SOLUTION KEY: SECOND HARMONIC CURRENT FROM A DEPLETED SUBSTRATE
The assumption of field-free undepleted silicon

QUESTION

A wide, flat metal plate lies on a dielectric of thickness 5 µm over uniformly doped p-type silicon of resistivity 20 Ω cm. The silicon has thickness L and an ohmic back contact at zero potential. The plate voltage, measured from flat band, is V = V_b + A cos ωt, with V_b = 10 V, A = 1 V and a frequency of 1 GHz.

(a) Derive the ratio of second to first harmonic current when the undepleted silicon is field-free.
(b) Drop that assumption and find the equation of motion of the depletion charge.
(c) Find the corrected ratio and its first correction.
(d) Evaluate the correction for L = 20 µm and L = 300 µm, both assumed.

Premises and conventions. The problem is one-dimensional and quasi-electrostatic. The depletion edge is sharp, there is no inversion charge or interface charge, and the hole mobility μ is constant. Charges, currents and capacitances are per area. The elementary charge is e, the acceptor density is N, the silicon permittivity is ε, and the dielectric capacitance is C_ox. Fields pointing into the silicon are positive. A phasor X stands for Re(X exp(jωt)), with 2ω in place of ω for the second harmonic. Ratios are taken to leading order in A.

SOLUTION

(a) The ratio with field-free silicon

Let W be the depletion width and Q = eNW the magnitude of the depletion charge. With no field beyond W, the plate carries the charge Q, and the voltage is

V = F(Q) = Q/C_ox + Q²/(2eεN).

Define V0 = eεN/(2C_ox²). Solving the quadratic for its positive root gives

Q = 2C_ox V0 [√(1 + V/V0) − 1],
C = dQ/dV = C_ox/√(1 + V/V0).

Expand the charge about V_b. The first harmonic of Q has amplitude CA, and the second has amplitude |C′|A²/4, where C′ = dC/dV. Differentiation in time multiplies them by ω and 2ω. The current ratio is therefore

r0 = |C′|A/(2C) = A/[4(V0 + V_b)].

The assumption enters in two places: the plate charge is set equal to Q, and no voltage is assigned to the silicon beyond W.

(b) The equation with a field in the undepleted silicon

Let E be the field in the undepleted silicon. This region is neutral, so E is uniform there. Gauss's law gives the plate charge

Q_g = Q + εE.

At depth x inside the depletion layer the field is E + eN(W − x)/ε. Adding the voltages across the dielectric, the depletion layer and the remaining silicon gives

V = (Q + εE)/C_ox + [EW + eNW²/(2ε)] + E(L − W)
  = F(Q) + E(L + ε/C_ox).

The terms in EW cancel, so the factor multiplying E does not depend on the moving edge.

The edge moves with the holes: dW/dt = μE. Since 1/ρ = eNμ, this means E = ρ dQ/dt. Hence

F(Q) + R dQ/dt = V_b + A cos ωt, with R = ρ(L + ε/C_ox).

The current into the plate is

J = dQ_g/dt = dQ/dt + ρε d²Q/dt².

The second term is the displacement current in the undepleted silicon.

(c) The corrected ratio

Write Q = Q_b + x, where F(Q_b) = V_b. At the bias point F′ = 1/C, and F″ = 1/(eεN). The equation becomes

x/C + R dx/dt + x²/(2eεN) = A cos ωt.

Set s = ωRC and θ = ωρε. At first order in A,

X1 = CA/(1 + js).

The second harmonic of x² has phasor X1²/2 at this order. It drives the second harmonic of the charge:

X2 = −C X1²/[4eεN(1 + 2js)].

The current phasors are J1 = jω(1 + jθ)X1 and J2 = 2jω(1 + 2jθ)X2. Their ratio is

J2/J1 = −[C²A/(2eεN)] (1 + 2jθ)/[(1 + jθ)(1 + js)(1 + 2js)].

From the definition of V0, C²/(2eεN) = 1/[4(V0 + V_b)]. The magnitude is therefore r = r0 M, where

M = √{(1 + 4θ²)/[(1 + θ²)(1 + s²)(1 + 4s²)]}.

To expand M, use 1/C = 1/C_ox + W/ε, which gives

s = λθ, with λ = (L + ε/C_ox)/(W + ε/C_ox).

At fixed λ the expansion for small θ is

M = 1 − (5s² − 3θ²)/2 + …
  = 1 − (5λ² − 3)θ²/2 + …

This is the first correction. It is quadratic in frequency. Since L > W, λ exceeds 1 and the correction is negative. The full factor is also below 1, because s > θ makes 1 + 4s² larger than 1 + 4θ². As ρ tends to zero at fixed N, both s and θ vanish and r returns to r0.

(d) Size of the correction

The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The model dielectric has an assumed relative permittivity of 4, and the assumed hole mobility is 450 cm²/(V s). The results below belong to this model.

Doping: N = 1/(eρμ) = 6.94 × 10¹⁴ cm⁻³
Dielectric capacitance: C_ox = 7.08 µF/m²
Voltage scale: V0 = 115 V
Depletion width: W = (ε/C_ox)[√(1 + V_b/V0) − 1] = 0.624 µm
Ratio with field-free silicon: r0 = 0.00200
Relaxation parameter: θ = 0.130

For L = 20 µm:
s = 0.296
first correction to M = −0.193
full change M − 1 = −0.154
corrected ratio r = 0.00170

For L = 300 µm:
s = 2.69
first correction to M = −18.0
full factor M = 0.0654
corrected ratio r = 1.31 × 10⁻⁴

For the thinner silicon, the first correction lowers the predicted ratio by 19.3 percent, while the full factor lowers it by 15.4 percent.

For the thicker silicon, the first correction is below −1. Truncating the series there would give a negative magnitude, so the full factor must be used. It reduces the harmonic ratio to less than a tenth of r0.

Frequency is varied in the plot of the full factor M for L = 20 µm and L = 300 µm, with V_b = 10 V, ρ = 20 Ω cm and a dielectric thickness of 5 µm held fixed. Both curves start near 1, where the field-free ratio r0 holds, and the curve for the thicker silicon falls at lower frequencies. The vertical line marks the frequency used above, 1 GHz.

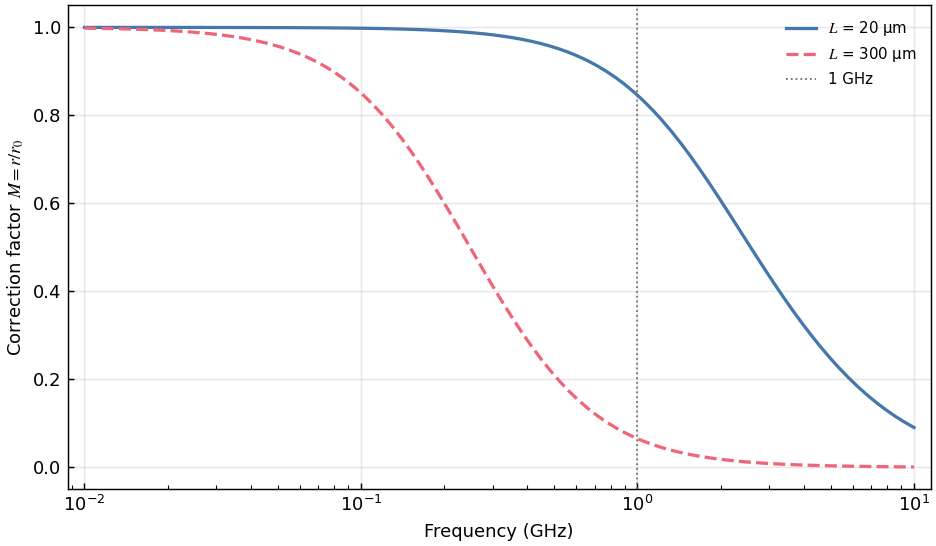

The reduction comes from the term R dQ/dt, which the field in the undepleted silicon adds to F(Q). The factor 1/(1 + js) reduces the first harmonic charge X1, whose square drives the second harmonic. The factor 1/(1 + 2js) reduces the resulting second harmonic charge X2.

FINAL ANSWER

r = {A/[4(V0 + V_b)]} M, with M = 1 − (5s² − 3θ²)/2 to first correction. At 1 GHz, M = 0.846 for L = 20 µm and M = 0.0654 for L = 300 µm.